# Pass-cell contribution to read threshold noise

**Student:** I want to know how much noise the unselected cells add when one cell of a vertical string is read. They are switched on hard, so I would treat them as quiet wires.

**Lecturer:** Let's test that claim from stated premises.

1. The string has $N$ n-channel cells in series between a source line at potential $0$ and a bit line at $V_B>0$. Cell $i$ lies between channel potentials $y_{i-1}$ and $y_i$, with $y_0=0$ and $y_N=V_B$. The same current $I$ flows through every cell.
2. Each cell obeys the gradual-channel law with the same constant gain factor $\beta$, in A/V²:
$$I=\beta\int_{y_{i-1}}^{y_i}(V_i-y)\,dy,\qquad V_i=V_{G,i}-V_{T,i}>0 .$$
The overdrive $V_i$ is measured from the source line, and the threshold $V_{T,i}$ does not depend on $y$.
3. The string works in its linear region: results are taken to leading order in small $V_B$.
4. The threshold of cell $i$ is $V_{T,i}+\delta_i$. The fluctuations $\delta_i$ have zero mean, equal variance $S$ and are mutually independent. They are small enough for first-order expansion, and slow enough for the current to follow them at each instant. There is no other noise source.
5. The selected cell has overdrive $V_s$, and each of the $N-1$ pass cells has overdrive $V_p$.

Here $S$ is the variance within the read bandwidth, in V².

## From the cell law to a string resistance

**Student:** I object to premise 2 already. The source of a cell high in the string is not at ground, so its real overdrive is smaller than $V_i$.

**Lecturer:** The integrand $V_i-y$ accounts for that. Carry out the integral:
$$V_i\,(y_i-y_{i-1})-\tfrac12\left(y_i^2-y_{i-1}^2\right)=\frac{I}{\beta}.$$
Divide by $V_i$ and sum over all cells. The first terms telescope to $V_B$, so
$$V_B=\frac{I}{\beta}\sum_{i=1}^{N}\frac1{V_i}+Q,\qquad Q=\sum_{i=1}^{N}\frac{y_i^2-y_{i-1}^2}{2V_i}.$$
Your objection is contained in $Q$. The potentials rise from source line to bit line, so each term of $Q$ is nonnegative. Replace every $V_i$ in the denominators by the smallest overdrive $V_{\min}$; the sum then telescopes too:
$$0\le Q\le\frac{V_B^2}{2V_{\min}} .$$
So $Q$ is of second order in $V_B$, and to leading order
$$V_B=IR,\qquad R=\frac1\beta\sum_{i=1}^{N}\frac1{V_i}.$$
Each cell acts as a resistor $1/(\beta V_i)$.

**Student:** That shows $Q$ is small. Noise depends on how the current changes with a threshold, which is a derivative. A small quantity can have a large derivative.

**Lecturer:** It can, so we need smoothness. Complete the square in the integrated cell law and solve for the upper potential:
$$y_i=V_i-\sqrt{(V_i-y_{i-1})^2-\frac{2I}{\beta}} .$$
The positive root is taken because the channel still conducts at the drain end, where $V_i-y_i>0$. Start from $y_0=0$ and apply this rule $N$ times. That gives $V_B$ as a function of $I$ and all the overdrives. At $I=0$ every potential is zero and every radicand is $V_i^2>0$, so the function is smooth there. It vanishes at $I=0$ for every choice of overdrives, hence
$$V_B=R\,I+c\,I^2+\dots,$$
where $R$ and $c$ are smooth functions of the overdrives. Differentiate with respect to one of them at fixed current:
$$\left(\frac{\partial V_B}{\partial V_k}\right)_I=I\,\frac{\partial R}{\partial V_k}+O(I^2).$$
The leading sensitivity comes from $R$ alone.

**Student:** That is for a fixed current. What if the sense amplifier holds the bit-line voltage and measures the current?

**Lecturer:** Then the implicit derivative applies:
$$\left(\frac{\partial I}{\partial V_k}\right)_{V_B}=-\frac{(\partial V_B/\partial V_k)_I}{\partial V_B/\partial I}.$$
The denominator is the same for every cell $k$. When we compare a pass cell with the selected cell, it cancels. Both sensing schemes therefore give the same ratio of sensitivities, namely the ratio of the derivatives of $R$.

## The resistance fluctuation

**Lecturer:** Now switch on the noise. A threshold increase $\delta_i$ lowers the overdrive to $V_i-\delta_i$. To first order,
$$\frac{1}{V_i-\delta_i}=\frac1{V_i}+\frac{\delta_i}{V_i^2}+\dots$$
Insert this into $R$ and subtract the noise-free value:
$$\delta R=\frac1\beta\sum_{i=1}^{N}\frac{\delta_i}{V_i^2}.$$

**Student:** So a pass cell does contribute, with weight $1/V_p^2$ instead of $1/V_s^2$. But I would have guessed $1/V_p$, because its resistance is proportional to $1/V_p$.

**Lecturer:** Two factors act together. The cell's resistance is $1/(\beta V_p)$, and its fractional change is $\delta_i/V_p$. The product is the absolute change $\delta_i/(\beta V_p^2)$. A large overdrive makes the resistor smaller and also makes it less sensitive to its threshold.

**Student:** The channel also has resistance outside the gated cells, for instance at the contacts. You left that out.

**Lecturer:** Add a fixed, noise-free series resistance $R_x$, independent of the thresholds. In the linear limit the total becomes $R_x+R$. Its change is still $\delta R$, because $R_x$ drops out of the difference. At fixed $V_B$ the current is lower, but the comparison between cells is unchanged.

## Referring the noise to the selected gate

**Student:** What exactly does "referred to the selected gate" mean?

**Lecturer:** Take the same string without noise. Ask which voltage change $g$ on the selected gate would produce the same resistance change. A gate increase $g$ raises the selected overdrive to $V_s+g$, so to first order the resistance changes by $-g/(\beta V_s^2)$. Set this equal to $\delta R$:
$$-\frac{g}{\beta V_s^2}=\frac1\beta\sum_{i=1}^{N}\frac{\delta_i}{V_i^2}.$$
The common gain factor $\beta$ cancels. Separate the selected cell from the pass cells:
$$g=-\left[\delta_s+\left(\frac{V_s}{V_p}\right)^2\sum_{\text{pass}}\delta_i\right].$$
The minus sign says that a higher threshold acts like a lower gate voltage. It disappears when we square.

**Student:** Then I add up $N-1$ pass cells, each with weight $(V_s/V_p)^2$, and get the noise.

**Lecturer:** You would be adding amplitudes, and independent fluctuations do not add that way. Write $w_i=(V_s/V_i)^2$ and take the mean of $g^2$:
$$\langle g^2\rangle=\sum_i w_i^2\langle\delta_i^2\rangle+\sum_{i\ne j}w_iw_j\langle\delta_i\delta_j\rangle .$$
For independent fluctuations with zero mean, $\langle\delta_i\delta_j\rangle=\langle\delta_i\rangle\langle\delta_j\rangle=0$ when $i\ne j$. The second sum vanishes. In the first, $\langle\delta_i^2\rangle=S$. The selected cell has $w=1$, and each pass cell has $w=(V_s/V_p)^2$. Therefore
$$\boxed{S_{\text{in}}=S\left[1+(N-1)\left(\frac{V_s}{V_p}\right)^4\right]}$$

**Student:** So the fourth power is the square of a square.

**Lecturer:** Yes. The inner square comes from the derivative of $1/V$, and the outer one from passing to a variance.

**Student:** And the position of the selected cell in the string?

**Lecturer:** It does not appear. To leading order in $V_B$ the resistance is a plain sum, and a sum does not depend on the order of its terms.

## What if the pass cells differ?

**Student:** Premise 5 bothers me. The pass cells store different data, so their thresholds differ. With one common pass voltage, their overdrives differ too.

**Lecturer:** Then keep the individual overdrives. The same steps give
$$S_{\text{in}}=S\left[1+\sum_{\text{pass}}\left(\frac{V_s}{V_i}\right)^4\right].$$
We can even say which way the spread acts. Let $\overline V$ be the mean overdrive of the pass cells. The function $V^{-4}$ has second derivative $4\cdot5\,V^{-6}>0$ for $V>0$, so it is convex. Jensen's inequality then gives
$$\sum_{\text{pass}}V_i^{-4}\ge(N-1)\,\overline V^{\,-4}.$$
If you insert the mean overdrive for $V_p$, the boxed formula gives a lower bound. Equality holds when all pass overdrives are equal.

## Does a higher current help?

**Student:** Here is my main complaint. At fixed $V_B$ and $V_p$, the current is
$$I=\frac{\beta V_B}{1/V_s+(N-1)/V_p},$$
which grows with $V_s$. A higher current should make the reading cleaner. Your formula says that the noise grows with $V_s$.

**Lecturer:** The two statements concern different quantities. Let's compute the relative current noise. At fixed $V_B$, the relation $I=V_B/R$ gives $\delta I/I=-\delta R/R$. With $x=1/V_s$, $p=1/V_p$ and $m=N-1$,
$$\frac{\langle\delta I^2\rangle}{I^2}=S\,f(x),\qquad f(x)=\frac{x^4+mp^4}{(x+mp)^2}.$$
Differentiate with the quotient rule:
$$f'(x)=\frac{2\left(x^4+2mp\,x^3-mp^4\right)}{(x+mp)^3}.$$
Suppose $V_s\le V_p$, so $x\ge p$. Then $mp\,x^3\ge mp^4$, and the bracket is at least $x^4+mp\,x^3>0$. So $f$ increases with $x$, which means that it decreases as $V_s$ increases.

**Student:** Then I was right: the relative current noise falls.

**Lecturer:** About that quantity, yes. But the useful signal is the response to the selected threshold, and it falls too. A small threshold shift $\Delta$ of the selected cell changes the current by the fraction
$$\left|\frac{\Delta I}{I}\right|=\frac{\Delta/V_s^2}{1/V_s+(N-1)/V_p}=\Delta\,\frac{x^2}{x+mp}.$$
Divide the relative current variance by the square of the response per unit shift:
$$S\,\frac{x^4+mp^4}{(x+mp)^2}\cdot\frac{(x+mp)^2}{x^4}=S\left[1+m\left(\frac px\right)^4\right].$$
Since $p/x=V_s/V_p$, this is the boxed result again. Raising $V_s$ lowers the relative current noise, but it lowers the squared signal response by a larger factor. The threshold is then resolved less well.

**Student:** Is there a selected overdrive at which the pass cells become as noisy as the selected cell?

**Lecturer:** Set the second term in the bracket equal to one:
$$V_s^{*}=\frac{V_p}{(N-1)^{1/4}}.$$
Above $V_s^*$, the pass cells together contribute more than the selected cell does.

## The result in numbers

**Student:** Then put in numbers. I read with a selected overdrive of 1.5 V.

**Lecturer:** Take a model string with an assumed 128 cells, an assumed pass overdrive of 5 V and an assumed rms threshold fluctuation of 2 mV per cell. The results belong to this model, in the linear limit of premise 3.

The overdrive ratio is $V_s/V_p=$ 0.300. One pass cell therefore contributes a fraction
$$\left(\frac{V_s}{V_p}\right)^4=0.00810$$
of the selected cell's variance.

**Student:** That is what I meant by a quiet wire.

**Lecturer:** One of them, perhaps. Now multiply by $N-1$: the pass cells together contribute 1.03 times the selected cell's variance. The bracket is 2.03, and with $S=$ 4 mV² we get
$$S_{\text{in}}=8.11\ \text{mV}^2,\qquad \sqrt{S_{\text{in}}}=2.85\ \text{mV}.$$

**Student:** So the quiet wires supply more than half of the variance.

**Lecturer:** They supply 50.7 % of it. The crossover confirms this: $V_s^*=$ 1.49 V, which lies below your selected overdrive.

The variance referred to the selected gate is plotted here against $V_s$, together with its two parts, for fixed $N=$ 128 cells, $V_p=$ 5 V and an rms threshold fluctuation of 2 mV per cell. The selected cell's part stays constant, while the pass cells' part is negligible at low $V_s$, climbs steeply and overtakes it at $V_s^*$.

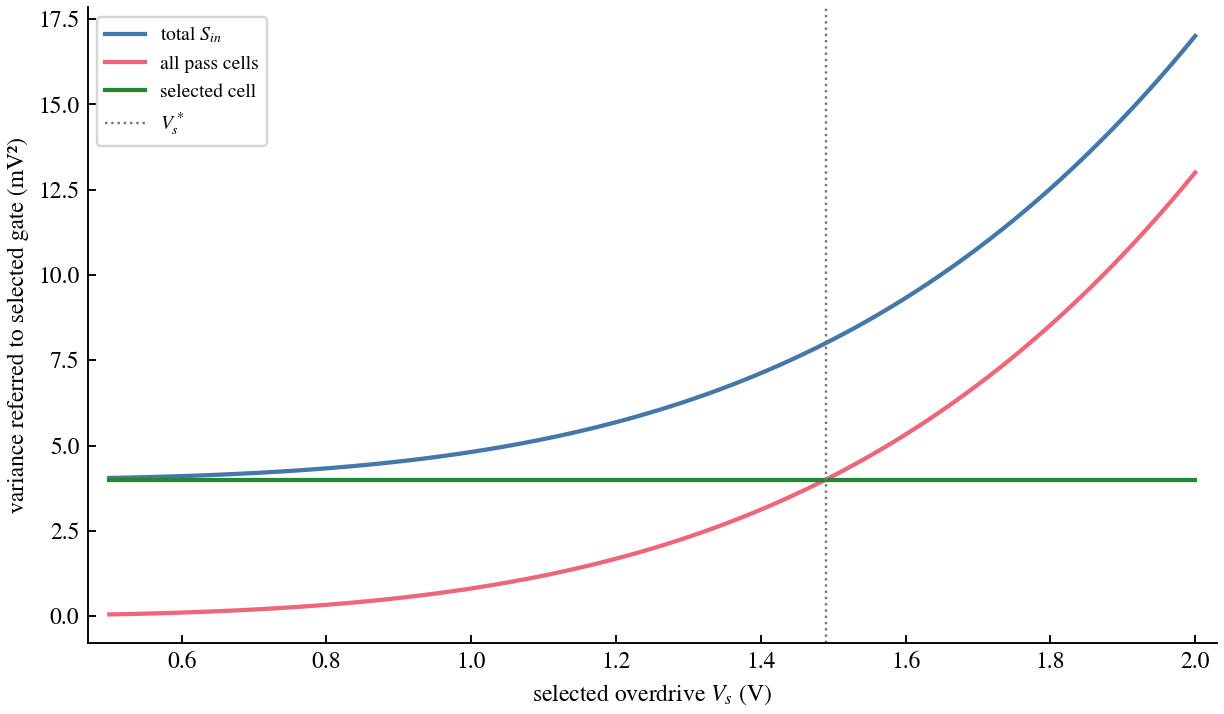

**Student:** One last objection. The pass cells must make up most of the string resistance. Shouldn't they then make up the same share of the noise?

**Lecturer:** Their share of the gated-channel resistance is
$$\frac{(N-1)/V_p}{1/V_s+(N-1)/V_p}=97.4\ \%.$$
Resistance weights each cell by $1/V_i$, whereas noise variance weights it by $1/V_i^4$. The second weighting favours the selected cell, which has the smallest overdrive, so the pass cells' share of the variance is smaller than their share of the resistance. In this string it is still large enough to raise the rms noise referred to the selected gate from 2 mV to 2.85 mV.